# Appendix A. Semiclassical density of states of $s$ harmonic oscillators

## A.1 Conventions and result

Consider $s$ independent, distinguishable harmonic oscillators with frequencies $\nu_i>0$ and quanta $\varepsilon_i=h\nu_i$. A degenerate mode counts once for each of its components. The energy $E$ is measured from the zero-point level, which lies $E_z=\tfrac12\sum_i\varepsilon_i$ above the potential minimum. The states then have energies $E_{\mathbf n}=\sum_i n_i\varepsilon_i$, with $n_i=0,1,2,\dots$ We write

$$U=E+E_z,\qquad P=\prod_{i=1}^s\varepsilon_i,\qquad S_m=\sum_{i=1}^s\varepsilon_i^m .$$

The number of states with energy not above $E$ is a staircase $G(E)$, whose derivative is the density $\rho(E)=\sum_{\mathbf n}\delta(E-E_{\mathbf n})$. Each derivation below defines a smooth part $\bar\rho$ of this density and shows that it is the polynomial

$$\bar\rho(E)=\frac1P\sum_{k=0}^{\lfloor (s-1)/2\rfloor}a_k\,\frac{U^{s-1-2k}}{(s-1-2k)!},\tag{A1}$$

whose first coefficients are

$$a_0=1,\qquad a_1=-\frac{S_2}{24},\qquad a_2=\frac{S_2^2}{1152}+\frac{S_4}{2880}.\tag{A2}$$

With the leading term factored out,

$$\bar\rho(E)=\frac{(E+E_z)^{s-1}}{(s-1)!\,\prod_i h\nu_i}\left[1-\frac{(s-1)(s-2)\sum_i(h\nu_i)^2}{24\,(E+E_z)^2}+\cdots\right].\tag{A3}$$

The factor in front of the bracket is the Marcus–Rice form.

## A.2 First derivation: inversion of the canonical partition function

**Inversion integral.** Let the quanta be commensurate, $\varepsilon_i=m_i g$, where the positive integers $m_i$ have greatest common divisor 1. The energies lie on the lattice $E=Ng$, $N=0,1,2,\dots$, with $W_N$ states at point $N$. Summing one geometric series for each oscillator gives

$$Q(\beta)=\sum_{N=0}^\infty W_N e^{-\beta Ng}=\prod_{i=1}^s\frac1{1-e^{-\beta\varepsilon_i}},\qquad \operatorname{Re}\beta>0 .$$

For $\beta=1/k_BT$ this is the canonical partition function. The product continues $Q$ to a meromorphic function of period $2\pi i/g$, with poles on the imaginary axis.

Along a line $\operatorname{Re}\beta=\gamma>0$ the sum is a Fourier series. Orthogonality of its terms over one period gives the number of states per unit energy,

$$\frac{W_N}{g}=\frac1{2\pi i}\int_{\gamma+i\theta}^{\gamma+i\theta+2\pi i/g}Q(\beta)\,e^{\beta E}\,d\beta,\qquad E=Ng .$$

Choose $\theta$ between $-2\pi/g$ and $0$ so that no pole has imaginary part $\theta$, and complete the path to a rectangle with its left side at $\operatorname{Re}\beta=-L$. The horizontal sides cancel, because the integrand is periodic. On the left side its modulus is at most $e^{-LE}/\prod_i(e^{L\varepsilon_i}-1)$, which tends to zero as $L\to\infty$. The residue theorem therefore gives a finite sum over the poles in one period strip:

$$\frac{W_N}{g}=\operatorname*{Res}_{\beta=0}\left[Qe^{\beta E}\right]+\sum_{\omega\ne0}\operatorname*{Res}_{\beta=i\omega}\left[Qe^{\beta E}\right].\tag{A4}$$

**Separation of the smooth part.** The order $r$ of a pole at $i\omega$ is the number of oscillators for which $\omega\varepsilon_i/2\pi$ is an integer. At the origin $r=s$. At the other poles of the strip $r\le s-1$, since the $m_i$ have no common divisor above 1. Each of these contributes $e^{i\omega E}$ times a polynomial in $E$ of degree $r-1$, and so oscillates with $E$. We define $\bar\rho$ as the remaining term, the residue at the origin.

**Expansion at the origin.** The identity $1-e^{-x}=2e^{-x/2}\sinh(x/2)$ extracts a factor $e^{\beta E_z}$ from $Q$:

$$Q(\beta)\,e^{\beta E}=\frac{e^{\beta U}}{P\beta^s}\,F(\beta),\qquad F(\beta)=\prod_{i=1}^s\frac{\beta\varepsilon_i/2}{\sinh(\beta\varepsilon_i/2)} .\tag{A5}$$

This factor produces the zero-point shift. The function $F$ is even, and analytic for $|\beta|<2\pi/\max_i\varepsilon_i$, so there it has a convergent series $F=\sum_k a_k\beta^{2k}$ with $a_0=1$.

To find the coefficients, use the expansion in Bernoulli numbers $B_{2j}$,

$$\frac{d}{dx}\ln\frac{x/2}{\sinh(x/2)}=\frac1x-\frac12\coth\frac x2=-\sum_{j\ge1}\frac{B_{2j}\,x^{2j-1}}{(2j)!}.$$

Integrating from zero, setting $x=\beta\varepsilon_i$ and summing over the oscillators gives

$$\ln F=\sum_{j\ge1}b_j\beta^{2j}=-\frac{S_2\beta^2}{24}+\frac{S_4\beta^4}{2880}-\frac{S_6\beta^6}{181440}+\frac{S_8\beta^8}{9676800}-\cdots,$$

where $b_j=-B_{2j}S_{2j}/[2j\,(2j)!]$. Comparing powers in $F'=F\,(\ln F)'$ yields

$$k\,a_k=\sum_{j=1}^k j\,b_j\,a_{k-j}.\tag{A6}$$

Thus $a_1=b_1$ and $a_2=b_1^2/2+b_2$, which are the values (A2).

**Term-by-term inversion.** For $2k\le s-1$,

$$\operatorname*{Res}_{\beta=0}\left[\beta^{2k-s}e^{\beta U}\right]=\frac{U^{s-1-2k}}{(s-1-2k)!},$$

which for $U>0$ is the inverse Laplace transform of $\beta^{2k-s}$. Terms with $2k\ge s$ are regular at the origin and have no residue. The series therefore terminates, and (A1) follows. The ratio of its second term to its first is $a_1(s-1)(s-2)/U^2$, which gives (A3).

## A.3 Second derivation: counting cells in action space

**Classical volume.** Let $x_i\ge0$ be the action of oscillator $i$ in units of $h$. The classical energy above the potential minimum is $\sum_i\varepsilon_ix_i$. The region in which it does not exceed $U\ge0$ is a simplex. The substitution $u_i=\varepsilon_ix_i$ supplies a factor $1/P$ to its volume, and induction on $s$ with

$$\int_0^U\frac{(U-u)^{s-1}}{(s-1)!}\,du=\frac{U^s}{s!}$$

gives the volume and its derivative:

$$V(U)=\frac{U^s}{s!\,P},\qquad \rho_0(U)=V'(U)=\frac{U^{s-1}}{(s-1)!\,P}.$$

**One cell for each state.** Divide the region $x_i\ge0$ into unit cubes by writing

$$x_i=n_i+\tfrac12+y_i,\qquad -\tfrac12\le y_i<\tfrac12 .$$

Each cube belongs to one quantum state $\mathbf n$. Inside it the classical energy is $E_{\mathbf n}+E_z+Y$, with $Y=\sum_i\varepsilon_iy_i$. The zero-point shift here arises from the position of the cube's centre.

Let $\langle\cdots\rangle$ denote the average over independent, uniformly distributed $y_i$. The part of cube $\mathbf n$ that lies within the simplex has volume $\langle\Theta(E-E_{\mathbf n}-Y)\rangle$, where $\Theta$ is the unit step. Adding all cubes, and then differentiating with respect to $E$, gives for $U>0$

$$\langle G(E-Y)\rangle=V(U),\qquad \langle\rho(E-Y)\rangle=\rho_0(U).\tag{A7}$$

The Marcus–Rice form is thus the quantum density averaged over the energy spread of one cell.

**Undoing the average.** We now define $\bar\rho$ as the polynomial that has the same cell average as $\rho$:

$$\langle\bar\rho(E-Y)\rangle=\rho_0(U).\tag{A8}$$

The distribution of $Y$ is symmetric, so its odd moments vanish. With $\mu_{2j}=\langle Y^{2j}\rangle$, Taylor's theorem gives for any polynomial $p$ the finite sum

$$\langle p(E-Y)\rangle=p(E)+\sum_{j\ge1}\frac{\mu_{2j}}{(2j)!}\,p^{(2j)}(E).$$

The average preserves the leading term and adds terms of lower degree. In the basis of powers of $E$ it is a triangular matrix with unit diagonal, so (A8) has one and only one polynomial solution.

Insert the trial form $\bar\rho=\sum_k d_k\,\rho_0^{(2k)}(U)$ and collect equal derivatives of $\rho_0$. Equation (A8) is satisfied if

$$d_0=1,\qquad \sum_{j=0}^k\frac{\mu_{2j}}{(2j)!}\,d_{k-j}=0\quad(k\ge1).\tag{A9}$$

**Moments.** From $\langle y_i^2\rangle=1/12$, $\langle y_i^4\rangle=1/80$ and the independence of the $y_i$,

$$\mu_2=\frac{S_2}{12},\qquad \mu_4=\frac{S_4}{80}+\frac{6}{144}\sum_{i<j}\varepsilon_i^2\varepsilon_j^2=\frac{S_2^2}{48}-\frac{S_4}{120}.$$

The recursion (A9) then gives

$$d_1=-\frac{\mu_2}{2}=-\frac{S_2}{24},\qquad d_2=\frac{\mu_2^2}{4}-\frac{\mu_4}{24}=\frac{S_2^2}{1152}+\frac{S_4}{2880}.$$

These are the coefficients (A2). The derivative $\rho_0^{(2k)}$ equals $U^{s-1-2k}/[(s-1-2k)!\,P]$ for $2k\le s-1$ and vanishes for larger $k$, so (A1) and (A3) follow again.

The same argument applied to the first identity in (A7) gives the smooth number of states,

$$\bar G(E)=\frac1P\sum_{k=0}^{\lfloor s/2\rfloor}d_k\,\frac{U^{s-2k}}{(s-2k)!}.\tag{A10}$$

## A.4 Agreement to all orders

The moments of $Y$ have the generating function

$$\langle e^{-\beta Y}\rangle=\prod_{i=1}^s\frac{\sinh(\beta\varepsilon_i/2)}{\beta\varepsilon_i/2}=\frac1{F(\beta)} .$$

Equation (A9) states that the product of this series with $\sum_kd_k\beta^{2k}$ is 1. Hence $d_k=a_k$ for every $k$.

The cell average also multiplies $e^{\beta E}$ by $1/F(\beta)$. By (A5) it turns $Qe^{\beta E}$ into $e^{\beta U}/(P\beta^s)$, which has no pole away from the origin. The oscillating terms set aside in the first derivation therefore average to zero in the second.

## A.5 A nine-oscillator model of CH₄

A nonlinear five-atom molecule has $s=3\cdot5-6=9$ vibrations. As a model of CH₄ we take the assumed wavenumbers $\varepsilon_i/hc$ of 1300 cm⁻¹ (three modes), 1500 cm⁻¹ (two modes) and 3000 cm⁻¹ (four modes). All numbers below belong to this model.

The zero-point energy is 1.172 eV, so at an excitation energy $E$ of 3 eV the shifted energy $U$ is 4.172 eV. The polynomial (A1) has five terms, with coefficients from (A6):

| $k$ | Term divided by the leading term | Partial sum of (A1), states per meV |
|---|---|---|
| 0 | 1 | 820.63 |
| 1 | −0.0939 | 743.56 |
| 2 | 0.00252 | 745.62 |
| 3 | −1.92 × 10⁻⁵ | 745.61 |
| 4 | 1.96 × 10⁻⁸ | 745.61 |

The Marcus–Rice term exceeds the full polynomial by 10.1%, and the two terms displayed in (A3) fall short of it by 0.28%. Without the zero-point shift, the classical density $\rho_0(E)$ is 58.7 states per meV.

For a direct count, call the three distinct quanta $\varepsilon_A$, $\varepsilon_B$, $\varepsilon_C$ in the order listed. Place $j$ quanta in the four modes $C$ and $l$ quanta in the two modes $B$. The three modes $A$ can then hold at most $n_{jl}=\lfloor(E-j\varepsilon_C-l\varepsilon_B)/\varepsilon_A\rfloor$ quanta, so

$$G(E)=\sum_{\substack{j,l\ge0\\ n_{jl}\ge0}}\binom{j+3}{3}\,(l+1)\binom{n_{jl}+3}{3}.$$

At 3 eV this gives 334104 states. Equation (A10) gives 336146, which is 0.61% higher, and its leading term $V(U)$ gives 380377, which is 13.8% higher.

The lattice spacing $g/hc$ of the model is 100 cm⁻¹, and the lattice point nearest to 3 eV has index 242. The step of $G$ there is 3240 states, whereas $g\bar\rho$ at that point is 9252. By (A4), the difference is the contribution of the poles away from the origin.

The staircase $G(E)$ oscillates about the polynomial $\bar G(E)$ of (A10) even among the lowest levels, while the leading term $V(U)$ lies above both. The figure shows the three as functions of the excitation energy, with the wavenumbers held at 1300, 1500 and 3000 cm⁻¹.

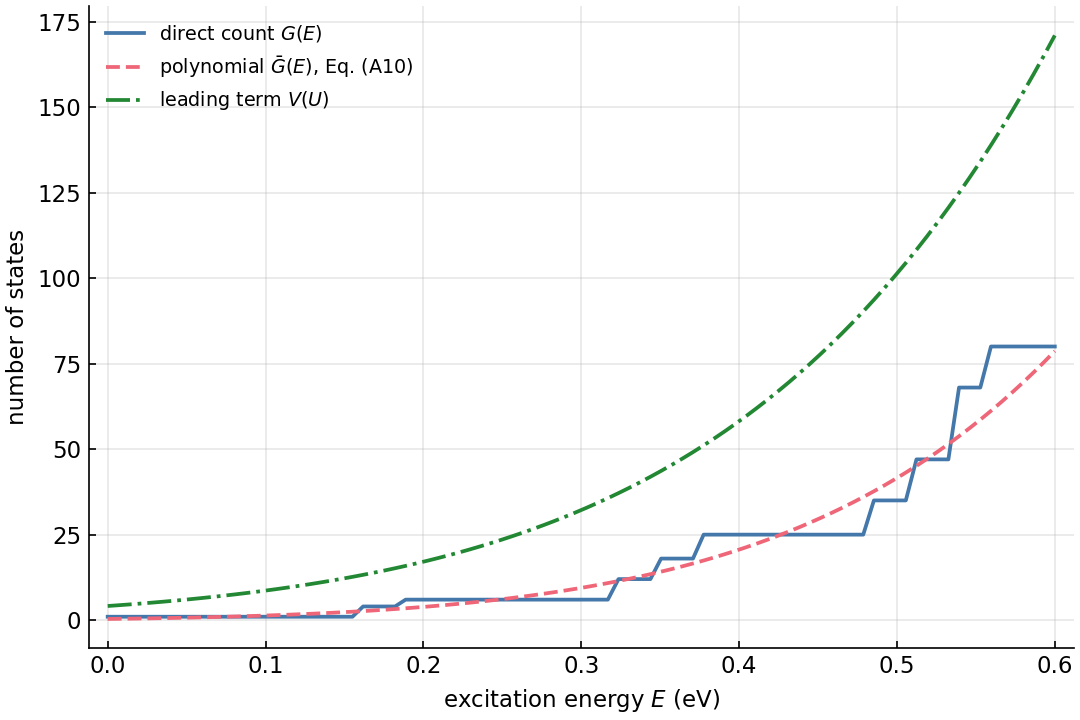

## A.6 What each route assumes

**Both routes** assume a fixed set of positive frequencies and an energy that is linear in each quantum number. The quantum numbers run independently from zero to infinity, with no dissociation limit or symmetry restriction, and no rotational states are counted. Neither route takes a limit of high temperature or high energy to obtain (A1). Cutting the polynomial off after the two terms shown in (A3) is a further step, which for $s\ge5$ leaves a relative remainder of order $U^{-4}$ as $U\to\infty$ at fixed frequencies.

**The inversion route** uses the factorization of the canonical partition function, its continuation to complex $\beta$, and commensurate quanta, which make (A4) a finite sum. It identifies the smooth density with the residue at the origin. That residue does not contain $g$ and is continuous in the $\varepsilon_i$, so it extends to arbitrary positive quanta. For commensurate quanta the route also supplies the remainder $W_N/g-\bar\rho$, as oscillating terms whose amplitudes are polynomials of degree at most $s-2$.

**The cell route** uses the classical volume and the placement of one state at the centre of each unit cube of action space. It needs no partition function, complex variable or commensurability. It identifies the smooth density with the polynomial whose cell average equals that of $\rho$. Its conclusion is that $\rho-\bar\rho$ vanishes for $U>0$ under this average, which extends over the energies from $E-E_z$ to $E+E_z$.